\section{Inferring velocity and doping from the Kirk current of a punched-through SiC collector}

\subsection{The readings and the question}

An npn bipolar transistor in 4H-SiC has a lightly doped n-type collector of width $W=$ 100~µm between its p-type base and an n$^+$ subcollector, and it is designed for 10000~V. At six collector--base voltages $V_{CB}$, the collector current density $J_K$ at which base widening begins has been recorded. The readings in the table were made for this exercise and are rounded as data are.

\begin{center}
\begin{tabular}{cc}
\hline
$V_{CB}$ (V) & $J_K$ (A\,cm$^{-2}$)\\
\hline
3000 & 1780\\
4000 & 2090\\
5000 & 2450\\
6000 & 2800\\
7000 & 3100\\
8000 & 3460\\
\hline
\end{tabular}
\end{center}

Each current density carries an independent random error with standard deviation $\sigma=$ 20~A\,cm$^{-2}$, rounding included. Two further errors are common to all readings. The width $W$ has a relative standard error $u_W=$ 1\,\%, and the device area, by which the current was divided, has a relative standard error $u_A=$ 2\,\%. The voltages are taken as free of error.

Two parameters are sought: the saturated electron velocity $v_s$ and the density $N_D$ of ionised donors in the collector. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with an assumed $\varepsilon_r=$ 10. The inferred values therefore belong to the model with this permittivity.

\subsection{The field in the collector}

Let $x$ run from the base edge, $x=0$, to the subcollector edge, $x=W$. The electric field points towards the base, and $F(x)$ denotes its magnitude. The current density $J$ is also counted as a positive magnitude, and $q$ is the elementary charge. The model rests on these premises:
\begin{itemize}
\item The problem is one-dimensional, and $N_D$ is uniform.
\item Electrons cross the whole space-charge region at the velocity $v_s$, so their density there is $n=J/(qv_s)$.
\item The space-charge region contains no holes, and no carriers are generated in it.
\item The base and the subcollector take up no voltage.
\item One value of $v_s$ holds for all readings.
\end{itemize}

Since the field component along $x$ is $-F$, Poisson's equation reads
\begin{equation}
\frac{dF}{dx}=\frac{q(n-N_D)}{\varepsilon}=\frac{1}{\varepsilon}\left(\frac{J}{v_s}-qN_D\right).
\label{eq:poisson}
\end{equation}
The slope is independent of $x$, so $F$ is linear. Its integral over the collector is the total junction voltage $V=V_{CB}+V_{bi}$, where $V_{bi}$ is the built-in voltage between base and subcollector. A linear function has its mean value at the midpoint, hence $F(W/2)=V/W$ and
\begin{equation}
F(x)=\frac{V}{W}+\frac{1}{\varepsilon}\left(\frac{J}{v_s}-qN_D\right)\left(x-\frac{W}{2}\right).
\label{eq:field}
\end{equation}

At zero current the field is lowest at the subcollector. It is positive there if
\begin{equation}
V>U,\qquad U=\frac{qN_DW^2}{2\varepsilon}.
\label{eq:U}
\end{equation}
This is the condition for a collector that is punched through at zero current, and $U$ is the punch-through voltage. An increasing current raises the field at $x=W$ and lowers it at the base edge, where equation~(\ref{eq:field}) gives
\begin{equation}
F(0)=\frac{V}{W}-\frac{W}{2\varepsilon}\left(\frac{J}{v_s}-qN_D\right).
\end{equation}
Setting $F(0)=0$ and solving for $J$ yields the Kirk current density
\begin{equation}
J_K=qv_s\left(N_D+\frac{2\varepsilon V}{qW^2}\right).
\label{eq:kirk}
\end{equation}
The electrons then outnumber the donors by $2\varepsilon V/(qW^2)$ per unit volume, and the field rises linearly from zero at the base edge to twice its mean value $V/W$ at the subcollector.

\subsection{Above the Kirk current density}

For $J>J_K$ at the same $V$, equation~(\ref{eq:field}) would make $F(0)$ negative. The model replaces the part of the collector next to the base by a neutral layer, in which holes from the base balance the excess electron charge. This layer is assumed to take up no voltage. The remaining space-charge region has a width $w<W$, and its field starts from zero with the slope of equation~(\ref{eq:poisson}). Its voltage is
\begin{equation}
V=\frac{w^2}{2\varepsilon}\left(\frac{J}{v_s}-qN_D\right).
\end{equation}
At $J=J_K$ the same relation holds with $w=W$. Dividing the two relations gives
\begin{equation}
w=W\sqrt{\frac{J_K-qv_sN_D}{J-qv_sN_D}}.
\label{eq:w}
\end{equation}
The neutral base has thus grown by $W-w$, which is zero at $J_K$ and increases with $J$.

\subsection{From a straight line to two parameters}

Equation~(\ref{eq:kirk}) is a straight line in the voltage,
\begin{equation}
J_K=a+bV,\qquad a=qv_sN_D,\qquad b=\frac{2\varepsilon v_s}{W^2}.
\label{eq:line}
\end{equation}
The slope contains the velocity without the doping. The ratio of intercept to slope contains the doping without the velocity, and by equation~(\ref{eq:U}) it is the punch-through voltage. The inversion is
\begin{equation}
v_s=\frac{bW^2}{2\varepsilon},\qquad U=\frac{a}{b},\qquad N_D=\frac{2\varepsilon U}{qW^2}.
\label{eq:inverse}
\end{equation}

For the fit, $V_{bi}$ is set to zero, so $V=V_{CB}$; the resulting error in $N_D$ is bounded below. Let $V_i$ and $J_i$ be the $m=6$ pairs of readings, with means $\bar V$ and $\bar J$, and let $S=\sum_i(V_i-\bar V)^2$. Minimising $\sum_i(J_i-a-bV_i)^2$ with respect to $a$ and $b$ gives
\begin{equation}
b=\frac{1}{S}\sum_i(V_i-\bar V)(J_i-\bar J),\qquad a=\bar J-b\bar V.
\label{eq:fit}
\end{equation}
The table has $\bar V=$ 5500~V and $\bar J=$ 2613~A\,cm$^{-2}$. The fitted slope is $b=$ 0.337~A\,cm$^{-2}$\,V$^{-1}$, and the intercept is $a=$ 762~A\,cm$^{-2}$.

Equation~(\ref{eq:inverse}) then gives the parameters of the model:
\begin{itemize}
\item saturated velocity $v_s=$ 1.90 × 10⁷~cm\,s$^{-1}$;
\item punch-through voltage $U=$ 2265~V;
\item donor density $N_D=$ 2.50 × 10¹⁴~cm$^{-3}$.
\end{itemize}

Two checks follow from the data. First, the lowest voltage in the table exceeds $U$ by more than three times the random error of $U$ derived below, so the collector is punched through at zero current for every reading. Second, the sum of squared residuals divided by $\sigma^2$ is 2.8. For independent errors of variance $\sigma^2$ and two fitted parameters, the expectation of this sum is $m-2=4$. The scatter about the line is therefore no larger than the stated $\sigma$ leads one to expect.

\subsection{How the random errors carry through}

Both fitted quantities are linear in the readings. Equation~(\ref{eq:fit}) gives the variance of the slope and the covariance of slope and mean:
\begin{equation}
\sigma_b^2=\frac{\sigma^2}{S},\qquad
\mathrm{cov}(\bar J,b)=\frac{\sigma^2}{mS}\sum_i(V_i-\bar V)=0.
\label{eq:cov}
\end{equation}
The mean $\bar J$ has the variance $\sigma^2/m$. Since $a=\bar J-b\bar V$, the intercept has
\begin{equation}
\sigma_a^2=\sigma^2\left(\frac{1}{m}+\frac{\bar V^2}{S}\right),\qquad
\mathrm{cov}(a,b)=-\frac{\sigma^2\bar V}{S}.
\label{eq:sa}
\end{equation}
The covariance is negative: a slope that comes out too steep tends to go with an intercept that comes out too low.

This matters for the doping, which depends on $a/b$. To first order in the errors,
\begin{equation}
\delta U=\frac{\delta a}{b}-\frac{a\,\delta b}{b^2}
=\frac{1}{b}\left[\delta\bar J-(\bar V+U)\,\delta b\right].
\end{equation}
The two terms in the last bracket are uncorrelated by equation~(\ref{eq:cov}), hence
\begin{equation}
\sigma_U^2=\frac{\sigma^2}{b^2}\left[\frac{1}{m}+\frac{(\bar V+U)^2}{S}\right].
\label{eq:sU}
\end{equation}
This has a geometric meaning. The fitted line reaches $J_K=0$ at the voltage $-U$, and $\bar V+U$ is the distance over which the line is extended from the centre of the data to that point.

The readings lie close to the fitted line, but the line meets $J_K=0$ far to the left of them: the distance from $\bar V$ to $-U$ is 7765~V, while the readings span only 5000~V. Plotted are the readings and the line $a+bV$ against the voltage $V$, with $V_{bi}=0$ as in the fit. The part of the line at negative $V$ is purely an extrapolation.

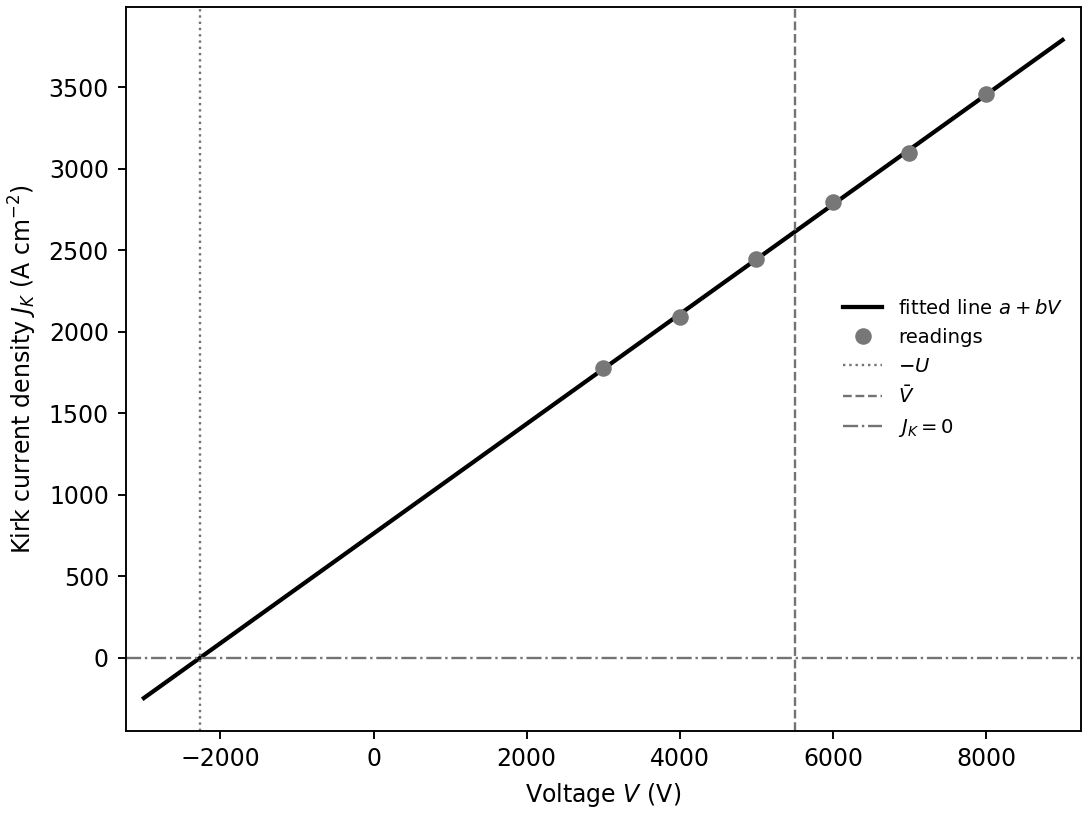

The numbers are $\sigma_b/b=$ 1.4\,\%, $\sigma_a/a=$ 3.6\,\% and $\sigma_U/U=$ 5.0\,\%. Adding the relative errors of $a$ and $b$ in quadrature, as if they were independent, would give 3.9\,\% for $U$. That figure is too small, because in a quotient a negative covariance increases the variance.

\subsection{How the common errors carry through}

\paragraph{Width.} By equation~(\ref{eq:inverse}), $v_s\propto W^2$ and $N_D\propto W^{-2}$ at fixed $a$ and $b$. To first order, a small relative error of $W$ therefore changes $v_s$ by twice that relative error, and $N_D$ by the same relative amount with the opposite sign.

\paragraph{Area.} An area error multiplies all current densities by a common factor. Both $a$ and $b$ take up this factor, and so does $v_s$. The ratio $U=a/b$ is unchanged, and so is $N_D$.

\paragraph{Sum.} The random, width and area errors are taken as independent. To first order the relative standard errors are
\begin{equation}
u_v=\sqrt{\frac{\sigma_b^2}{b^2}+4u_W^2+u_A^2},\qquad
u_N=\sqrt{\frac{\sigma_U^2}{U^2}+4u_W^2}.
\label{eq:total}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Source & $v_s$ (\%) & $N_D$ (\%)\\
\hline
Random error & 1.4 & 5.0\\
Width & 2.0 & 2.0\\
Area & 2.0 & none\\
Total & 3.2 & 5.4\\
\hline
\end{tabular}
\end{center}

In absolute terms, the standard error is 6.0 × 10⁵~cm\,s$^{-1}$ for $v_s$ and 1.3 × 10¹³~cm$^{-3}$ for $N_D$. The largest single contribution to the error of $N_D$ is the random one, and by equation~(\ref{eq:sU}) it can be reduced by more readings or a larger $S$.

\paragraph{Permittivity.} The assumed $\varepsilon_r$ is held fixed in this budget. If it is replaced by $k\varepsilon_r$, then $v_s$ is divided by $k$ and $N_D$ is multiplied by $k$.

\paragraph{Built-in voltage.} With $V=V_{CB}+V_{bi}$, the line plotted against $V_{CB}$ has the intercept $a+bV_{bi}$ and an unchanged slope. The fit with $V_{bi}=0$ thus leaves $v_s$ unaffected and overestimates $U$ by $V_{bi}$. The corresponding overestimate of the doping is
\begin{equation}
\Delta N=\frac{2\varepsilon V_{bi}}{qW^2}.
\end{equation}
Suppose that base and subcollector have the same band gap $E_g$, and that their Fermi levels lie inside it, with the level on the n side closer to the conduction band. Then $qV_{bi}$, the difference of the two levels measured from a common band edge, lies between zero and $E_g$. With $E_g=$ 3.26~eV (compiled value, Deguchi 2016), $\Delta N$ is below 3.6 × 10¹¹~cm$^{-3}$. This bound is less than a tenth of the standard error of $N_D$.

\subsection{Errors of quantities computed from the result}

The errors of $v_s$ and $N_D$ are correlated. A larger $W$ raises one and lowers the other, and the random errors of slope and intercept are linked by equation~(\ref{eq:sa}). Any quantity computed from both parameters should therefore be traced back to $a$, $b$ and the common errors.

The product $qv_sN_D$ shows this. It equals $a$, from which $W$ and $\varepsilon$ have dropped out, so its relative error is $\sqrt{\sigma_a^2/a^2+u_A^2}=$ 4.1\,\%. Combining $u_v$ and $u_N$ in quadrature would give 6.2\,\%, which is too large.

A second case is the Kirk current density at the design voltage $V_p=$ 10000~V. The line gives
\begin{equation}
J_K(V_p)=\bar J+b(V_p-\bar V),\qquad
\sigma_p^2=\sigma^2\left[\frac{1}{m}+\frac{(V_p-\bar V)^2}{S}\right].
\end{equation}
The value is 4130~A\,cm$^{-2}$ with a random error $\sigma_p=$ 23~A\,cm$^{-2}$. With the area error added in quadrature, the relative error is 2.1\,\%. This is smaller than the relative error of either parameter. Inserting the inferred $v_s$ and $N_D$ into equation~(\ref{eq:kirk}) returns the same current density, because equation~(\ref{eq:inverse}) inverts equation~(\ref{eq:line}).

\subsection{Base widening from the same line}

Now let the transistor carry $J=$ 3000~A\,cm$^{-2}$ at $V_{CB}=$ 5000~V, with $V_{bi}$ again set to zero. The fitted line gives $J_K=$ 2445~A\,cm$^{-2}$ at this voltage, so the base is widened. In terms of the fitted quantities, equation~(\ref{eq:w}) becomes
\begin{equation}
r=\frac{w}{W}=\sqrt{\frac{bV}{J-a}}.
\label{eq:r}
\end{equation}
The result is $r=$ 0.867, and the base has grown by $W(1-r)=$ 13.3~µm.

Let $J$ be a set value without random error, computed with the same device area as the table. An area error then multiplies $J$, $a$ and $b$ by the same factor and cancels in equation~(\ref{eq:r}). For the random errors, taking the logarithm and using $\delta a=\delta\bar J-\bar V\delta b$ gives
\begin{equation}
\frac{\delta r}{r}=\frac12\left[\frac{\delta\bar J}{J-a}+\left(\frac1b-\frac{\bar V}{J-a}\right)\delta b\right].
\end{equation}
The two terms are uncorrelated, so
\begin{equation}
\frac{\sigma_r}{r}=\frac{\sigma}{2}\sqrt{\frac{1}{m(J-a)^2}+\frac{1}{S}\left(\frac1b-\frac{\bar V}{J-a}\right)^2}.
\label{eq:sr}
\end{equation}
The width error enters through the prefactor of $W(1-r)$. The standard error of the widening is
\begin{equation}
\sqrt{W^2\sigma_r^2+W^2(1-r)^2u_W^2},
\end{equation}
which amounts to 0.23~µm.

\subsection{Where to place the readings}

Equations~(\ref{eq:cov}) and~(\ref{eq:sU}) also show how to plan the voltages. Let all readings lie in an interval of half-width $h$. The sum of squared distances from the mean does not exceed the sum of squared distances from the interval's centre, so
\begin{equation}
S\le mh^2.
\end{equation}
Equality is reached with half of the readings at each end. For the voltage range of the table, three readings at each end leave $\bar V$ unchanged. At the same $\sigma$, $b$ and $U$, they would reduce the random error of $U$ from 110~V to 79~V.

The price is the test of the model. With readings at two voltages, the fitted line passes through the mean current density at each of them, whatever these means are. The residuals then measure scatter alone. Readings at intermediate voltages test the linear dependence on $V$ that equation~(\ref{eq:kirk}) requires, and this dependence is what allows slope and intercept to be read as velocity and doping.